# Build-up and limiting amplitude of the van der Pol oscillator

**Conventions.** An inductance $L$, a capacitance $C$, a loss conductance $G$ and an active element lie in parallel and share the voltage $v$. Each current is counted positive when it flows from the common node into its element. The active element carries

$$i(v)=-av+bv^3,\qquad a>0,\; b>0 .$$

$A$ denotes a peak amplitude, a dot a time derivative. Further, $\omega_0=1/\sqrt{LC}$ and $Q=\omega_0C/G$.

## Problem 1. Circuit equation and threshold

Find the differential equation for $v$ and the growth rate of a small oscillation.

**Solution.** The currents sum to zero:

$$C\dot v+Gv+i_L-av+bv^3=0,\qquad L\,\dot i_L=v .$$

Differentiate the first equation and insert the second:

$$\ddot v+\omega_0^2v=\frac{1}{C}\left[(a-G)-3bv^2\right]\dot v .\tag{1}$$

For small $v$ drop the term in $v^2$ and set $v\propto e^{st}$:

$$s=\frac{a-G}{2C}\pm\sqrt{\left(\frac{a-G}{2C}\right)^2-\omega_0^2}.$$

For $|a-G|<2\omega_0C$ the root is imaginary. The amplitude then varies as $\exp[\tfrac12(a-G)t/C]$, and the threshold of growth is $a=G$.

## Problem 2. Amplitude and phase as variables

Rewrite (1) for $A(t)$ and $\varphi(t)$, defined by

$$v=A\cos\theta,\qquad \dot v=-\omega_0A\sin\theta,\qquad \theta=\omega_0t+\varphi .$$

**Solution.** Let $f$ be the right side of (1). The derivative of $v$ must agree with the stated $\dot v$, and $\ddot v$ must satisfy (1):

$$\dot A\cos\theta-A\dot\varphi\sin\theta=0,$$

$$-\omega_0\dot A\sin\theta-\omega_0A\dot\varphi\cos\theta=f .$$

Solve this linear pair:

$$\dot A=-\frac{f\sin\theta}{\omega_0},\qquad A\dot\varphi=-\frac{f\cos\theta}{\omega_0}.$$

With $f=-(\omega_0A\sin\theta/C)\left[(a-G)-3bA^2\cos^2\theta\right]$,

$$\dot A=\frac{A}{C}\sin^2\theta\left[(a-G)-3bA^2\cos^2\theta\right],\tag{2}$$

$$\dot\varphi=\frac{1}{C}\sin\theta\cos\theta\left[(a-G)-3bA^2\cos^2\theta\right].\tag{3}$$

No approximation has entered (2) and (3).

## Problem 3. Averaging over a cycle

Let $|a-G|$ and $bA^2$ both be at most of order $\varepsilon\omega_0C$ with $\varepsilon\ll1$. Find the slow equations for $A$ and $\varphi$.

**Solution.** By (2) and (3), $\ln A$ and $\varphi$ change by order $\varepsilon$ per cycle, while $\theta$ advances at the rate $\omega_0$ to lowest order. The right sides are smooth and periodic in $\theta$. The first-order averaging theorem therefore allows their replacement by means over $\theta$ at fixed $A$. The error in $\ln A$ and $\varphi$ is of order $\varepsilon$ over times of order $1/(\varepsilon\omega_0)$.

The means are

$$\langle\sin^2\theta\rangle=\tfrac12,\qquad \langle\sin^2\theta\cos^2\theta\rangle=\tfrac14\langle\sin^2(2\theta)\rangle=\tfrac18 .$$

Hence

$$\boxed{\dot A=\frac{a-G}{2C}A-\frac{3b}{8C}A^3}\tag{4}$$

In (3) the terms $\sin\theta\cos\theta$ and $\sin\theta\cos^3\theta$ average to zero, so $\dot\varphi=0$ at this order. The linear term of (4) reproduces the growth rate of Problem 1.

## Problem 4. The same equation from power balance

Derive (4) from the stored energy $E=\tfrac12Cv^2+\tfrac12Li_L^2$.

**Solution.** From the circuit equations,

$$\dot E=v(C\dot v+i_L)=(a-G)v^2-bv^4 .$$

To lowest order in $\varepsilon$, $i_L=-C\dot v=\omega_0CA\sin\theta$. Since $L\omega_0^2C=1$, this gives $E=\tfrac12CA^2$. With $\langle\cos^2\theta\rangle=\tfrac12$ and $\langle\cos^4\theta\rangle=\tfrac38$,

$$CA\dot A=\tfrac12(a-G)A^2-\tfrac38bA^4 .$$

Division by $CA$ gives (4). The factor $\tfrac38$ is thus the mean fourth power of a cosine.

## Problem 5. Limiting amplitude and stability

Find the steady amplitudes of (4) and decide which are stable.

**Solution.** $\dot A=0$ holds at $A=0$ and, for $a>G$, at

$$\boxed{A_s^2=\frac{4(a-G)}{3b}}\tag{5}$$

The slope of the right side of (4) is

$$\frac{d\dot A}{dA}=\frac{a-G}{2C}-\frac{9bA^2}{8C}.$$

- For $a>G$ at $A=0$ the slope is $\tfrac12(a-G)/C>0$: unstable.
- For $a>G$ at $A=A_s$ it is $\tfrac12(a-G)/C-\tfrac32(a-G)/C=-(a-G)/C<0$: stable.
- For $a\le G$, (4) gives $\dot A<0$ at every $A>0$: the oscillation dies out.

Equation (5) also gives $bA_s^2=\tfrac43(a-G)$. For $a>G$ and $A\le A_s$ both premises of Problem 3 therefore reduce to one:

$$\varepsilon=\frac{a-G}{\omega_0C}=\frac{a/G-1}{Q}\ll1 .$$

A high $Q$ and a small excess over threshold both serve it.

## Problem 6. Logistic build-up

For $a>G$ and $0<A(0)=A_0<A_s$, find $A(t)$ and the time at which $A^2$ reaches the fraction $r$ of $A_s^2$.

**Solution.** Put $u=A^2$, so $A\dot A=\tfrac12\dot u$, and define $\gamma=(a-G)/C$. Equation (4) becomes the logistic equation

$$\dot u=\gamma u\left(1-\frac{u}{A_s^2}\right).$$

The reciprocal $w=1/u$ obeys the linear equation $\dot w=-\gamma(w-1/A_s^2)$. Its solution gives

$$\boxed{A^2(t)=\frac{A_s^2}{1+\left(A_s^2/A_0^2-1\right)e^{-\gamma t}}}\tag{6}$$

Set $A^2=rA_s^2$ with $A_0^2/A_s^2<r<1$ and solve for $t$:

$$t_r=\frac1\gamma\ln\left[\frac{r}{1-r}\left(\frac{A_s^2}{A_0^2}-1\right)\right].\tag{7}$$

A second form of (6) shows the departure from exponential growth:

$$\frac{A(t)}{A_0}=\frac{e^{\gamma t/2}}{\sqrt{1+(A_0^2/A_s^2)(e^{\gamma t}-1)}} .\tag{8}$$

## Problem 7. Starting amplitude in a superregenerative receiver

The active element is off for $t<0$ ($i=0$), and a received signal feeds the current $I_s\cos(\omega_0t+\varphi)$ into the node until the tank is in its steady state. At $t=0$ the active element is switched on. In this model the signal current is removed at the same instant. Find $A_0$.

**Solution.** At $\omega_0$ the currents of $L$ and $C$ cancel, so $Gv=I_s\cos(\omega_0t+\varphi)$ and the amplitude before switching is $I_s/G$.

At $t=0$ both $v$ and $i_L$ are continuous. The current balance before and after switching gives the jump

$$\Delta\dot v=\frac{(a-G)v-bv^3}{C}.$$

For $I_s/G<A_s$ this is at most of order $\varepsilon\omega_0I_s/G$. To lowest order in $\varepsilon$,

$$A_0=\frac{I_s}{G}.\tag{9}$$

## Problem 8. The receiver near threshold

A model receiver has the assumed parameters

| Parameter | Assumed value |
|---|---|
| $\omega_0/2\pi$ | 300 MHz |
| $C$ | 2 pF |
| $G$ | 0.04 mA/V |
| $a$, switched on | 0.044 mA/V |
| $b$ | 0.1 mA/V³ |

Signals of $I_s=$ 1 nA and 10 nA are compared. Find:

1. the limiting amplitude;
2. the time to half of $A_s^2$ and its dependence on the signal;
3. the amplitudes sampled at 5 µs;
4. the effect of a small change in $a$;
5. the off-time in which the previous pulse decays to $A_0$.

**Solution.** The tank has $Q=$ 94.2, and $a$ exceeds $G$ by 10 %. This gives $\varepsilon=$ 0.00106, so the averaged equations apply.

**1. Limit.** Equation (5) gives $A_s=$ 231 mV for both signals. The final amplitude carries no information on $I_s$; the build-up does.

**2. Timing.** The growth constant is $1/\gamma=$ 0.500 µs. Equations (9) and (7) with $r=\tfrac12$ give:

| $I_s$ (nA) | $A_0$ (µV) | $t_{1/2}$ (µs) |
|---|---|---|
| 1 | 25 | 9.13 |
| 10 | 250 | 6.83 |

For $A_0\ll A_s$ the term $-1$ in (7) drops out. A signal larger by the factor $k$ then advances the pulse by

$$\Delta t=\frac{2\ln k}{\gamma},$$

here 2.30 µs. The pulse timing is logarithmic in the signal.

**3. Sampling before saturation.** At 5 µs the factor $e^{\gamma t/2}$ is 148. Equation (8) gives amplitudes of 3.71 mV and 36.6 mV. Their ratio is 9.875, against a signal ratio of 10. The deficit comes from the square root in (8), which reduces the stronger signal more.

The plot below shows $A(t)$ from (8) on a logarithmic scale for $I_s=$ 1 nA and 10 nA, with the receiver parameters assumed above held fixed. Both amplitudes first grow exponentially, as parallel straight lines that are still almost parallel at the sampling time of 5 µs. The stronger signal bends over first, and both curves end at the same $A_s$.

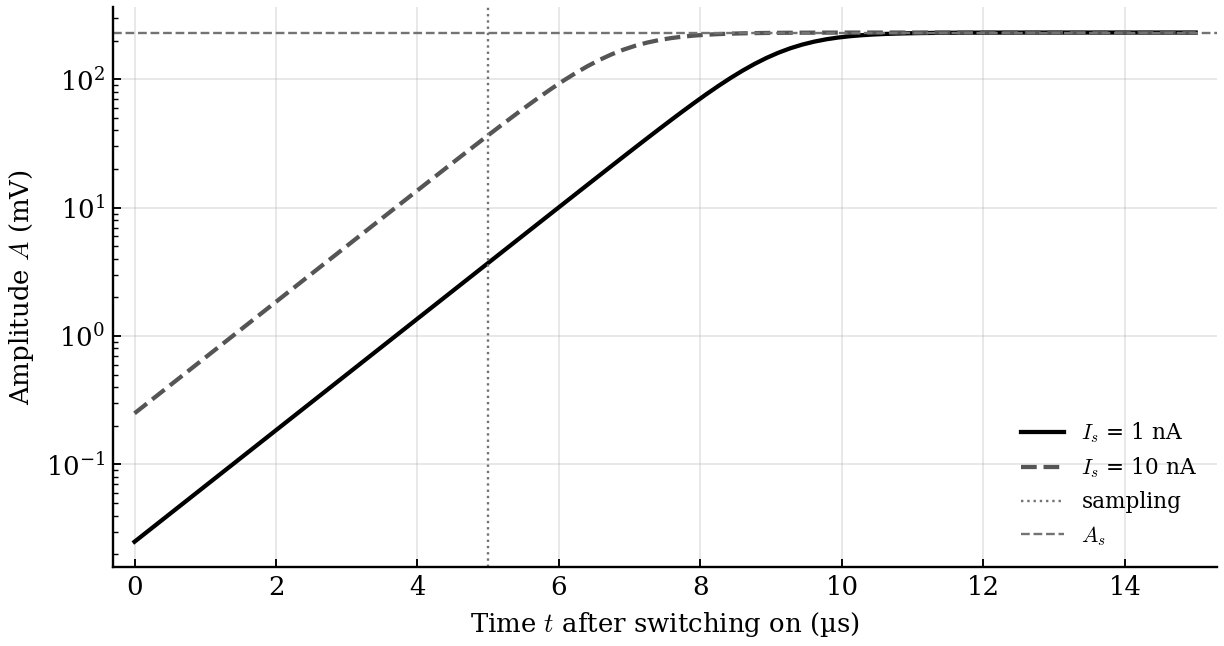

**4. Sensitivity.** Raising $a$ by $\delta\,G$ multiplies the small-signal factor $e^{\gamma t/2}$ by

$$\exp\left(\frac{\delta\,G\,t}{2C}\right).$$

For $\delta=$ 1 % and the same sampling time this is 1.65.

**5. Off-time.** With the active element off, the free oscillation decays as $\exp(-\tfrac12\,Gt/C)$. Starting from $A_s$, to lowest order in $1/Q$, it has fallen to $A_0$ after

$$t_{\text{off}}=2\,\frac{C}{G}\ln\frac{A_s}{A_0},$$

which is 0.913 µs for the weaker signal. For $A_0\ll A_s$, (7) gives

$$\frac{t_{1/2}}{t_{\text{off}}}=\frac{G}{a-G},$$

here 10. As $a$ approaches $G$ from above at fixed $b$ and $C$, $A_s^2$ shrinks in proportion to $a-G$, while the growth constant $1/\gamma$ lengthens as $1/(a-G)$.